# Crank-Nicolson diffusion: stability does not keep a dopant profile nonnegative

One Crank-Nicolson step on an infinite uniform grid keeps every bounded nonnegative profile nonnegative if and only if $r = D\,\Delta t/h^2 \le 3/2$. Stability in the sum-of-squares norm holds for every $r>0$ and does not imply this.

## Premises and conventions

The model is an antimony delta layer in silicon at 1000 °C. Its diffusivity is an assumed constant, $D$ = 10⁻¹⁵ cm²/s, so all concentrations and errors below belong to the model. Diffusion is linear, one-dimensional and free of sources.

- The grid spacing is $h$ = 0.5 nm, and the nodes are $j = 0, \pm1, \pm2, \dots$
- The layer has a dose of 10¹¹ cm⁻², all of it at node 0. A node value is the dose in its cell divided by $h$, so the initial height is $C_0$ = 2.00 × 10¹⁸ cm⁻³.
- The planned time step is $\Delta t$ = 10 s, which gives $r=4$.

Let $u_j$ be the profile before a step and $v_j$ the profile after it, both in units of $C_0$. Crank-Nicolson averages the second difference over the two time levels:

$$(1+r)\,v_j-\frac r2\,(v_{j+1}+v_{j-1})=(1-r)\,u_j+\frac r2\,(u_{j+1}+u_{j-1}).$$

The profile $v$ is required to be bounded, which makes it unique. The difference $d$ of two bounded solutions obeys $(1+r)d_j=\frac r2(d_{j+1}+d_{j-1})$. Hence $(1+r)\sup|d_j|\le r\sup|d_j|$, and $d=0$.

## A wrong attempt

> **This attempt is wrong. Its conclusion must not be used.**
>
> **W1.** Insert a Fourier mode $u_j=e^{ij\theta}$. One step multiplies it by
> $$g(\theta)=\frac{1-r(1-\cos\theta)}{1+r(1-\cos\theta)}.$$
>
> **W2.** Since $r(1-\cos\theta)\ge0$, we have $|g(\theta)|\le1$ for every $\theta$ and every $r>0$. By Parseval's theorem, $\sum_j v_j^2\le\sum_j u_j^2$ for square-summable data.
>
> **W3.** Since $g(0)=1$, the dose is conserved.
>
> **W4.** No mode grows and no dose is lost, so a profile that starts nonnegative cannot fall below zero.
>
> **Wrong answer.** Positivity sets no limit on $\Delta t$. The planned step of 10 s is safe, and the concentration at node 0 after it is at least zero.

## The symptom

For $r=4$ the step can be solved by hand. The initial spike is $u_0=1$, with all other $u_j=0$. Try

$$v_0=-\frac13,\qquad v_j=\frac23\,2^{-|j|}\quad(j\ne0),$$

so that $v_{\pm1}=\frac13$ and $v_{\pm2}=\frac16$. Substitute this into the scheme:

- At node 0 the left side is $5\cdot(-\frac13)-2\,(\frac13+\frac13)=-3$. The right side is $1-r=-3$.
- At node 1 the left side is $5\cdot\frac13-2\,(\frac16-\frac13)=2$. The right side is $r/2=2$. Node $-1$ follows by symmetry.
- At a node with $|j|\ge2$ and value $x$, the neighbours are $2x$ and $x/2$. The left side is $5x-2\,(2x+\frac x2)=0$, as is the right side.

The trial profile is bounded and satisfies every equation, so it is the result of the step. Its value at node 0 is negative, which contradicts the wrong answer.

The two correct properties from W2 and W3 survive in this same profile. The sum of the values is $-\frac13+\frac43=1$, so the dose is conserved. The sum of squares is

$$\frac19+2\cdot\frac49\sum_{j=1}^{\infty}4^{-j}=\frac19+\frac8{27}=\frac{11}{27}<1,$$

so the norm has fallen. A conserved dose and a falling norm are therefore compatible with a negative concentration.

## The faulty line

The fault is in **W4**. Lines W1 to W3 are correct.

The bound in W2 concerns $\sum_j v_j^2$. Changing the sign of any $v_j$ leaves this sum unchanged, so no bound on it can exclude a negative node. The dose in W3 is a sum as well, and a negative node can be balanced by larger values elsewhere.

Positivity is a property of the individual weights with which old node values enter new ones. These weights have to be computed.

## The mended derivation

### Step 1: reduce the scheme to one inverse

Write the left side of the scheme as $Mv$, where

$$(Mv)_j=(1+r)\,v_j-\frac r2\,(v_{j+1}+v_{j-1}).$$

The right side is then $(2I-M)u$, because $2-(1+r)=1-r$ and the neighbour terms change sign. Therefore

$$v=M^{-1}(2I-M)\,u=(2M^{-1}-I)\,u.$$

### Step 2: invert for a one-node spike

Let $w$ be the bounded solution of $Mw=u$ for $u_0=1$ and all other $u_j=0$. Away from node 0 the equation is homogeneous, and $w_j=A\lambda^{|j|}$ solves it if

$$\frac r2\left(\lambda+\frac1\lambda\right)=1+r.$$

With $s=\sqrt{1+2r}$, the root below one is

$$\lambda=\frac{1+r-s}{r}=\frac{s-1}{s+1},\qquad 0<\lambda<1.$$

At node 0 the equation reads $A\,(1+r-r\lambda)=1$. Since $r\lambda=1+r-s$, the bracket equals $s$, and $A=1/s$.

### Step 3: read off the weights

Let $G_j$ be the profile that one step makes from the unit spike. From $v=2w-u$,

$$G_0=\frac{2}{\sqrt{1+2r}}-1,\qquad G_j=\frac{2}{\sqrt{1+2r}}\,\lambda^{|j|}\quad(j\ne0).$$

For general bounded data, linearity and translation symmetry give

$$v_j=\sum_k G_{j-k}\,u_k .$$

The sum converges because $\lambda<1$.

### Step 4: find the threshold

Every $G_j$ with $j\ne0$ is positive for every $r>0$. The sign of $G_0$ decides:

$$G_0\ge0\iff\sqrt{1+2r}\le2\iff r\le\frac32 .$$

*Sufficiency.* If $r\le3/2$, all weights are nonnegative. Each $v_j$ is then a sum of nonnegative terms whenever $u$ is nonnegative. By induction the profile stays nonnegative over any number of such steps.

*Necessity.* If $r>3/2$, the one-node spike is nonnegative and acquires the negative value $G_0$ after one step.

This proves the threshold:

$$\boxed{\text{all bounded nonnegative data stay nonnegative}\iff \frac{D\,\Delta t}{h^2}\le\frac32}$$

The condition concerns the whole class of nonnegative data. A constant profile satisfies the scheme with $v=u$ at every $r$, so a particular profile can stay nonnegative above the threshold.

### Why the sign of the right side is not the criterion

For the unit spike, the right side of the scheme at node 0 is $1-r$, which is negative as soon as $r>1$. The new profile is still nonnegative up to $r=3/2$. At $r=3/2$ itself, $s=2$ and $\lambda=\frac13$, so $G_0=0$ and $G_{\pm1}=\frac13$. The equation at node 0 then reads $-\frac34\,(\frac13+\frac13)=-\frac12$, in agreement with $1-r$. Requiring a nonnegative right side would give $r\le1$, which is sufficient for positivity but not necessary.

### How far stability and positivity part

The sum of squares after one step from the unit spike follows from $G=2w-u$:

$$\sum_jG_j^2=4\sum_jw_j^2-4w_0+1=1-\frac{4r}{(1+2r)^{3/2}} .$$

Here $\sum_jw_j^2=\dfrac{1}{s^2}\,\dfrac{1+\lambda^2}{1-\lambda^2}=\dfrac{s^2+1}{2s^3}$ was used. The result is below one for every $r>0$. Meanwhile $G_0\to-1$ as $r\to\infty$: the spike tends to its own negative at node 0, while the norm never exceeds its initial value.

## Size of the error for the delta layer

The planned step of 10 s has $r=4$, above the threshold. The longest step that preserves positivity for all nonnegative data is

$$\Delta t_{\max}=\frac{3h^2}{2D},$$

which is 3.75 s for this model. The wrong attempt set no limit at all.

To measure the error from the time step alone, keep the same grid and solve the diffusion equation continuously in time. A Fourier mode then decays by the factor $e^{-2r(1-\cos\theta)}$ during $\Delta t$. The unit spike contains all modes with equal amplitude, so its value at node 0 becomes

$$\frac1\pi\int_0^\pi e^{-2r(1-\cos\theta)}\,d\theta=e^{-2r}I_0(2r),$$

where $I_0$ is the modified Bessel function of order zero.

The time step $\Delta t$ is varied in the figure, which shows the value at node 0 after one Crank-Nicolson step from the unit spike and after the same time in the continuous solution, with $D$ = 10⁻¹⁵ cm²/s and $h$ = 0.5 nm held fixed. The Crank-Nicolson value crosses zero at $\Delta t_{\max}$ = 3.75 s and is negative for longer steps, while the continuous solution stays positive.

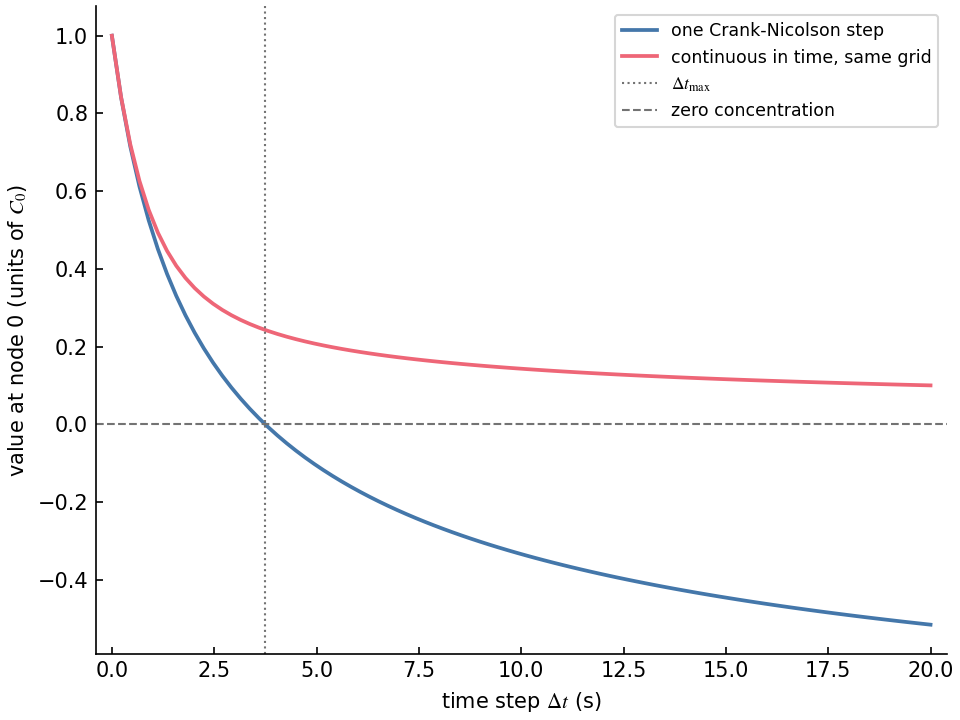

Splitting the same 10 s into $n$ equal steps gives $r/n$ per step. Positivity after every step requires $n\ge 2r/3=8/3$, so the smallest whole number is $n=3$, with $4/3$ per step. The value at node 0 after these three steps is the mean of $g^3$ over $\theta$, where $g$ is taken from W1 with $4/3$ in place of $r$.

| Calculation over the same total time | Node 0, in units of the initial height | Node 0, cm⁻³ | Error, cm⁻³ |
|---|---:|---:|---:|
| One Crank-Nicolson step | −0.333 | −6.67 × 10¹⁷ | −9.54 × 10¹⁷ |
| Three Crank-Nicolson steps | 0.114 | 2.27 × 10¹⁷ | −5.98 × 10¹⁶ |
| Continuous in time, same grid | 0.143 | 2.87 × 10¹⁷ | 0 |

The single step puts a negative dose equal to one third of the layer's initial dose at node 0, in magnitude 3.33 × 10¹⁰ cm⁻². The other nodes together hold four thirds of the true dose, so a check of the total dose does not reveal the fault.

Three steps remove the negative value and reduce the magnitude of the error at node 0. They do not remove the error: the threshold guarantees the sign of the profile, and accuracy in time needs its own test.

## Check for a new simulation

1. Compute $r=D\,\Delta t/h^2$ with the diffusivity and spacing of the run.
2. Under the premises above, require $r\le3/2$ in every step if all nonnegative data must stay nonnegative.
3. When $h$ is halved at fixed $D$, divide the largest permitted $\Delta t$ by four, since $\Delta t_{\max}\propto h^2$.
4. Test the minimum node value separately from the norm and the dose. The profile at $r=4$ passes the latter two tests and fails the first.